\section*{When the phase steps are not exact: mirror motion and the shot-noise limit of height}

Phase-shifting interferometry obtains the height at each pixel from $N$ frames recorded at different reference phases. If the detected electrons follow Poisson statistics and the phase steps are exact, the standard deviation of height is
\begin{equation}
\sigma_{\mathrm{shot}}=\frac{\lambda}{4\pi}\,\frac{1}{V}\sqrt{\frac{2}{Nn}},\qquad N\ge 4 .
\label{eq:shot}
\end{equation}
Here $\lambda$ is the wavelength, $V$ the fringe visibility and $n$ the mean electron count per pixel and frame, averaged over one fringe period. The assumption examined here is that the steps are exact. Dropping it adds a height error that more light does not reduce.

\subsection*{Where the assumption enters}

Light reflects from the wafer at normal incidence, so height and phase are related by $h=\lambda\varphi/(4\pi)$. The nominal steps are $\delta_k=2\pi k/N$ with $k=0,\dots,N-1$. Writing $\theta_k=\varphi+\delta_k$, the expected count in frame $k$ is
\begin{equation}
\bar I_k=n\left(1+V\cos\theta_k\right).
\label{eq:signal}
\end{equation}
The synchronous estimator is the argument of a complex sum,
\begin{equation}
\hat\varphi=\arg Z,\qquad Z=\sum_{k=0}^{N-1} I_k\,e^{-i\delta_k}.
\label{eq:estimator}
\end{equation}
The sum of $e^{ip\delta_k}$ over all frames vanishes unless $N$ divides the integer $p$. Inserting (\ref{eq:signal}) therefore gives $Z=(NnV/2)\,e^{i\varphi}$, and the estimator returns $\varphi$.

This step uses the assumption: the weights $e^{-i\delta_k}$ contain the nominal steps, while the counts contain the steps that actually occurred. If the two agree, $Z$ has the phase $\varphi$.

A small count error $e_k$ turns $Z$ by the component of its change perpendicular to $Z$. To first order,
\begin{equation}
\Delta\varphi=-\frac{2}{NnV}\sum_{k=0}^{N-1} e_k\sin\theta_k .
\label{eq:linear}
\end{equation}
For shot noise alone, the $e_k$ are independent and have variance $\bar I_k$. Then
\begin{equation}
\mathrm{Var}(\Delta\varphi)=\frac{4}{N^2nV^2}\sum_{k=0}^{N-1}(1+V\cos\theta_k)\sin^2\theta_k=\frac{2}{NnV^2}.
\label{eq:shotvar}
\end{equation}
The product $\cos\theta_k\sin^2\theta_k$ contains the first and third harmonics of $\theta_k$, which sum to zero for $N\ge4$. Multiplying the standard deviation by $\lambda/(4\pi)$ gives (\ref{eq:shot}).

\subsection*{Letting the mirror move}

Now let the reference mirror miss its nominal position by $u_k$ in frame $k$, with the sign chosen so that positive $u_k$ raises the phase. The phase error of the step is $\eta_k=4\pi u_k/\lambda$. The model has three premises:
\begin{itemize}
\item the mirror moves without tilting or deforming, so $u_k$ is the same at every pixel;
\item $u_k$ is constant during the exposure of frame $k$;
\item the $u_k$ are independent from frame to frame, with zero mean and the same distribution, of standard deviation $s$.
\end{itemize}

To first order in $\eta_k$, the motion changes the count by $-nV\eta_k\sin\theta_k$. Putting this into (\ref{eq:linear}) gives
\begin{equation}
\Delta\varphi_{\mathrm{motion}}=\frac{2}{N}\sum_{k=0}^{N-1}\eta_k\sin^2\theta_k
=\frac{1}{N}\sum_{k=0}^{N-1}\eta_k-\frac{1}{N}\sum_{k=0}^{N-1}\eta_k\cos2\theta_k .
\label{eq:split}
\end{equation}
The count $n$ and the visibility $V$ have cancelled. A brighter fringe carries a proportionally larger error signal.

The two terms act differently on a flatness measurement. The first is the same at every pixel: it shifts the whole height map and leaves its shape unchanged. The second depends on the local phase $\varphi$ and changes the shape.

Take a height profile along the diameter of a flat wafer, tilted so that $\varphi$ runs linearly through a whole number $K$ of fringes. The known tilt is subtracted, and so is the mean of the profile. The average of $\cos2\theta_k$ over whole fringes is zero, so subtracting the mean removes the first term and leaves the second. The remaining height error is
\begin{equation}
\Delta h_{\mathrm{motion}}=-\frac{1}{N}\sum_{k=0}^{N-1}u_k\cos2\theta_k .
\label{eq:ripple}
\end{equation}
Its variance over repeated measurements is
\begin{equation}
\mathrm{Var}(\Delta h_{\mathrm{motion}})=\frac{s^2}{N^2}\sum_{k=0}^{N-1}\cos^2 2\theta_k=\frac{s^2}{2N},\qquad N\ge5 .
\label{eq:motionvar}
\end{equation}
The condition on $N$ is now stricter, because $\cos^2 2\theta_k$ contains the fourth harmonic. For $N=4$ that harmonic does not sum to zero, and the variance becomes $(s^2/4)\cos^2 2\varphi$, which depends on the position within the fringe.

The shot-noise variance keeps its value. For given mirror positions, the Poisson variance is $n[1+V\cos(\theta_k+\eta_k)]$. Averaging over $\eta_k$ leaves a constant plus a first harmonic of $\theta_k$, and the harmonic again drops out of the sum in (\ref{eq:shotvar}). Shot noise also has zero mean for any given mirror positions, so it is uncorrelated with the motion error. The variances add. In the limit of many pixels, where subtracting the mean removes no shot noise from a single pixel,
\begin{equation}
\sigma_h^2=\left(\frac{\lambda}{4\pi}\right)^2\frac{2}{NnV^2}+\frac{s^2}{2N},\qquad N\ge5 .
\label{eq:total}
\end{equation}
The second term is the first correction to the shot-noise limit. Relative to the first term it is
\begin{equation}
\rho=n\left(\frac{2\pi Vs}{\lambda}\right)^2 .
\label{eq:rho}
\end{equation}
The number of frames has cancelled from this ratio. The two terms are equal when the mirror motion has the value
\begin{equation}
s_*=\frac{\lambda}{2\pi V\sqrt n}.
\label{eq:sstar}
\end{equation}

\subsection*{Size in a wafer flatness tool}

Consider a tool for 300 mm wafers that works at 635 nm and records 16 frames with 100000 electrons per pixel and frame. Take an assumed visibility of 0.8 and an assumed mirror motion of $s=$ 1 nm. The results below belong to this model tool.

The shot-noise limit (\ref{eq:shot}) is 0.0706 nm. The motion term is $s/\sqrt{2N}=$ 0.177 nm, and the total from (\ref{eq:total}) is 0.190 nm. The variance ratio $\rho$ is 6.27, so the correction exceeds the term it corrects. The standard deviation is 2.70 times the shot-noise value. The expansion parameter is the phase error of a single step, whose standard deviation is 0.0198 rad.

Equality would require a mirror motion of $s_*=$ 0.399 nm. This value gives a specification for the stage: the motion must stay below it for shot noise to be the larger contribution at this light level.

The total standard deviation of height stays close to the shot-noise limit at low electron counts and levels off at the motion term at high counts, with the two terms equal at $n=$ 1.60 × 10⁴. The figure shows the total and its two contributions against $n$, with $N=$ 16, $\lambda=$ 635 nm, $V=$ 0.8 and $s=$ 1 nm held fixed.

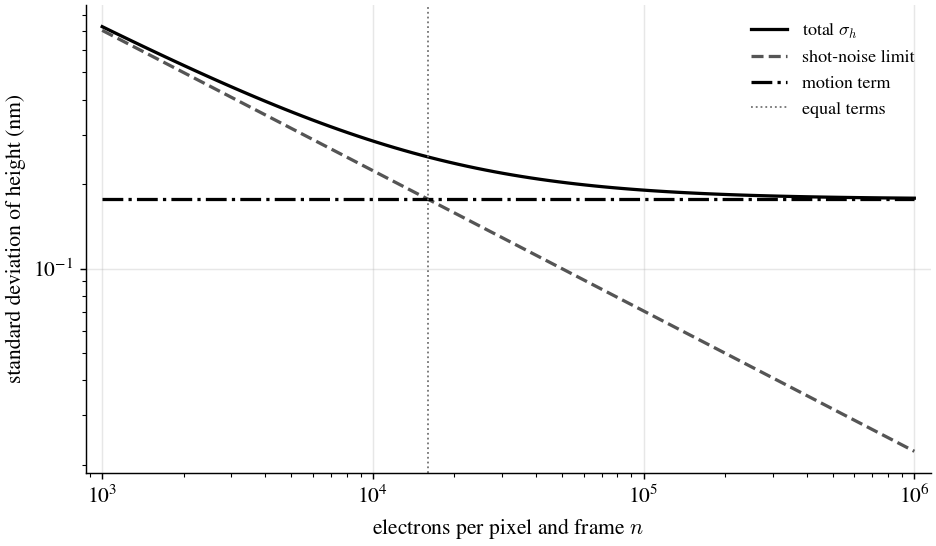

\subsection*{What to change: light or frames}

Equation (\ref{eq:total}) shows how to spend additional electrons or frames. Raising $n$ reduces the first term alone. Raising $N$ at fixed $Nn$ reduces the second term alone, provided that $s$ stays the same and the frames stay independent. The table compares the two choices.

\begin{center}
\begin{tabular}{rrrrr}
\hline
Frames & Electrons per frame & Shot (nm) & Motion (nm) & Total (nm)\\
\hline
16 & 100000 & 0.0706 & 0.177 & 0.190\\
16 & 400000 & 0.0353 & 0.177 & 0.180\\
64 & 25000 & 0.0706 & 0.0884 & 0.113\\
\hline
\end{tabular}
\end{center}

The third row uses the same total number of electrons as the first and a quarter of the total in the second, yet it gives the lowest standard deviation of the three.

Averaging neighbouring pixels does not replace additional frames. Over $m$ pixels with nearly equal $\varphi$, the shot-noise variance falls by the factor $m$. The motion error is common to these pixels and stays.

\subsection*{How to recognise the error}

In a single measurement the $u_k$ are fixed numbers, so (\ref{eq:ripple}) is a sinusoid in $2\varphi$. It appears as a ripple with two periods per fringe. With an assumed 10 tilt fringes across the wafer, its period is
\begin{equation}
\frac{D}{2K},
\label{eq:period}
\end{equation}
where $D$ is the wafer diameter. This gives 15 mm. The root-mean-square amplitude of the sinusoid over repeated measurements is $\sqrt2$ times the standard deviation in (\ref{eq:motionvar}), that is $s/\sqrt N=$ 0.250 nm.

Equation (\ref{eq:period}) also supplies a test. Doubling the number of tilt fringes halves the period of the ripple, while the topography of the wafer keeps its period. A waviness that follows the fringes in this way therefore does not belong to the wafer.